# Which cleaning force balances leftover particles against broken mask features?

**Question.** I am cleaning polystyrene particles off a photomask that carries fragile assist features. More force leaves fewer particles but breaks more features. Suppose both force thresholds are lognormal with the same log-width. Where is the cheapest force, and how does it move when the spread, the gap between thresholds or the cost ratio becomes very small or very large?

---

**Answer.** Let $F_1$ and $F_2>F_1$ be the median forces for removal and damage, and $s$ the common standard deviation of the logarithm of each threshold. The cheapest force is

$$F_*=\sqrt{F_1F_2}\left(\frac{C_pN_p}{C_dN_d}\right)^{s^2/\ln(F_2/F_1)} .$$

With a reference force $F_0$ and $m_i=\ln(F_i/F_0)$, this reads

$$\ln\frac{F_*}{F_0}=\frac{m_1+m_2}{2}+\frac{s^2}{m_2-m_1}\ln\frac{C_pN_p}{C_dN_d}.$$

## Premises and dimensional analysis

One force setting $F$ applies to the whole mask. A particle leaves if $F$ exceeds its removal threshold, and a feature breaks if $F$ exceeds its damage threshold. There are $N_p$ particles, each costing $C_p$ if it stays, and $N_d$ features, each costing $C_d$ if it breaks. Write $A=C_pN_p$ and $B=C_dN_d$.

Force and cost are the two dimensions here, so $F_*/\sqrt{F_1F_2}$ can depend only on $F_2/F_1$, $A/B$ and $s$. The lognormal shape removes one more variable. Define

$$\Delta=\ln\frac{F_2}{F_1},\quad d=\frac{\Delta}{s},\quad \rho=\ln\frac AB,\quad y=\frac1s\ln\frac{F}{\sqrt{F_1F_2}} .$$

Let $\varphi$ be the standard normal density and $Q(u)=\int_u^\infty\varphi(t)\,dt$. The expected cost $J$ is then

$$\frac{J}{\sqrt{AB}}=e^{\rho/2}\,Q\!\left(y+\tfrac d2\right)+e^{-\rho/2}\,Q\!\left(\tfrac d2-y\right).$$

Since $\varphi(y-d/2)=e^{yd}\varphi(y+d/2)$, its slope is

$$\frac{d}{dy}\frac{J}{\sqrt{AB}}=e^{\rho/2}\varphi\!\left(y+\tfrac d2\right)\left(e^{yd-\rho}-1\right).$$

The slope is negative below $y=\rho/d$ and positive above it. The point $y_*=\rho/d$ is therefore the unique global minimum, which is the result above. The minimum cost $J_*$, in units of $\sqrt{AB}$, depends on $d$ and $\rho$ alone.

## Where the crossovers lie

The optimum sits between the two medians when $|y_*|<d/2$, that is, when

$$|\rho|<\frac{d^2}{2}.$$

The boundary can be read in three ways:

- **Spread:** $s_c=\Delta/\sqrt{2|\rho|}$.
- **Threshold ratio:** $(F_2/F_1)_c=e^{s\sqrt{2|\rho|}}$.
- **Cost ratio:** $(A/B)_c=e^{\pm d^2/2}$.

For $\rho<0$ the optimum crosses the removal median $F_1$; for $\rho>0$ it crosses the damage median $F_2$.

## Limits of the force

**Small spread.** For $s\to0$ at fixed $\Delta$ and $\rho$,

$$F_*=\sqrt{F_1F_2}\left[1+\frac{s^2\rho}{\Delta}+O(s^4)\right].$$

The costs drop out at leading order, and their first correction is quadratic in $s$.

**Large spread.** For $s\to\infty$, $F_*$ tends to zero if $\rho<0$ and to infinity if $\rho>0$. If $\rho=0$, it stays at $\sqrt{F_1F_2}$.

**Cost ratio.** $F_*$ is a power law in $A/B$ with exponent $s^2/\Delta$. Near $A=B$ its relative shift is $s^2\rho/\Delta$ to first order.

**Threshold gap.** Take $\rho<0$, hold $F_2$, $s$ and $\rho$ fixed, and vary $F_1$. Then

$$\ln\frac{F_2}{F_*}=\frac\Delta2+\frac{s^2|\rho|}{\Delta}.$$

The first term dominates at large $\Delta$, the second at small $\Delta$. Their sum is smallest at $\Delta=s\sqrt{2|\rho|}$, where $F_*=F_1$. Loosening the particles therefore raises the best force up to the crossover and lowers it beyond.

## Limits of the cost

**Well-separated thresholds, $d\to\infty$ at fixed $\rho$.** Integration by parts gives $Q(u)=\varphi(u)\,[1/u-1/u^3+O(u^{-5})]$. At the optimum both terms of the cost carry the same factor $\varphi(d/2)\,e^{-\rho^2/(2d^2)}$. Adding them gives

$$\frac{J_*}{\sqrt{AB}}=\frac{4\,e^{-d^2/8}}{\sqrt{2\pi}\,d}\left[1-\frac{8+\rho^2}{2d^2}+O(d^{-4})\right].$$

**Overlapping thresholds or lopsided costs.** Let $|\rho|/d\to\infty$ and $|\rho|/d^2\to\infty$. This covers $d\to0$ at fixed $\rho\neq0$ and $|\rho|\to\infty$ at fixed $d$. The cost approaches $\min(A,B)$. The saving is a difference of two values of $Q/\varphi$, taken a distance $d$ apart around $|\rho|/d$. The slope of $Q/\varphi$ is $-1/u^2$ at leading order, so

$$\frac{\min(A,B)-J_*}{\sqrt{AB}}\simeq\varphi\!\left(\tfrac d2\right)e^{-\rho^2/(2d^2)}\,\frac{d^3}{\rho^2}.$$

**Equal costs, $\rho=0$, with small $d$.** The saving is now linear in $d$:

$$\frac{J_*}{A}=1-\frac{d}{\sqrt{2\pi}}+\frac{d^3}{24\sqrt{2\pi}}+O(d^5).$$

**Nearly equal costs at fixed $d$.** Expanding in $\rho$ gives

$$\frac{J_*}{\sqrt{AB}}=2Q\!\left(\tfrac d2\right)-\rho^2\left[\frac{\varphi(d/2)}{2d}-\frac{Q(d/2)}{4}\right]+O(\rho^4).$$

The bracket is positive because $Q(u)<\int_u^\infty (t/u)\,\varphi(t)\,dt=\varphi(u)/u$. At fixed $AB$, a small imbalance thus lowers the minimum cost.

## Numbers for a model photomask

All inputs here are assumed, so the results belong to the model. The polystyrene particles have $F_1=$ 20 nN and the assist features $F_2=$ 200 nN, with $s=$ 0.5. There are 200 particles at 1 cost unit each and 20000 features at 5 cost units each.

These give $\Delta=$ 2.30, $d=$ 4.61 and $\rho=$ −6.21. The geometric mean of the medians is 63.2 nN, and the cost term moves the optimum down to **32.2 nN**.

Changing the assumed spread alone gives:

| $s$ | $F_*$ (nN) | Expected particles left | Expected features broken | $J_*$ (cost units) |
|---|---:|---:|---:|---:|
| 0.25 | 53.4 | 0.00848 | 0.00129 | 0.0149 |
| 0.5 | 32.2 | 34.1 | 2.60 | 47.1 |
| 1 | 4.25 | 188 | 1.18 | 194 |

Zero force costs 200 units. In the last row the optimum has fallen below the removal median, and most particles stay.

Does loosening the particles always raise the best force? The plot shows $F_*$ against $F_1$ for $s=$ 0.25 and $s=$ 0.5, with $F_2=$ 200 nN and the numbers and costs of particles and features held at their base values. Read from right to left, each curve rises until it meets the line $F_*=F_1$ and then falls, and the larger spread puts this peak at a lower force.

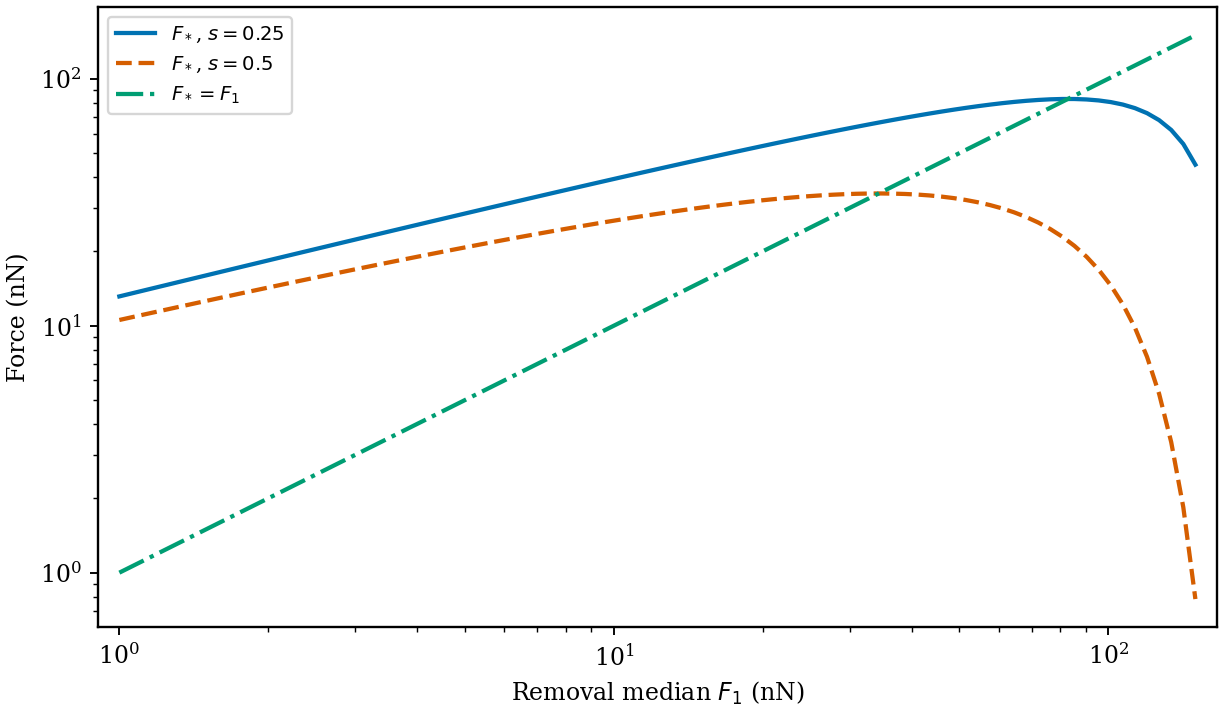

The crossovers, each found with the other inputs at their base values, are:

- **Spread:** $s_c=$ 0.653.
- **Threshold ratio:** $(F_2/F_1)_c=$ 5.83. If $F_1$ varies at fixed $F_2$, the best force peaks here at 34.3 nN.
- **Particle load:** $N_p=$ 2.48. With a smaller expected load, the best force lies below $F_1$.

The limiting forms can be compared with the table. For $s=$ 0.25, the two-term large-$d$ form gives a cost of 0.0139 units, against 0.0149 from the full expression. For $s=$ 1, the overlap form gives a saving of 7.61 units over zero force, against 6.27 in full.

For this mask the order of evaluation is: find $d$ and $\rho$, compare $|\rho|$ with $d^2/2$, then set the force. Here $|\rho|=$ 6.21 is below $d^2/2=$ 10.6, so the best setting lies between the removal and damage medians.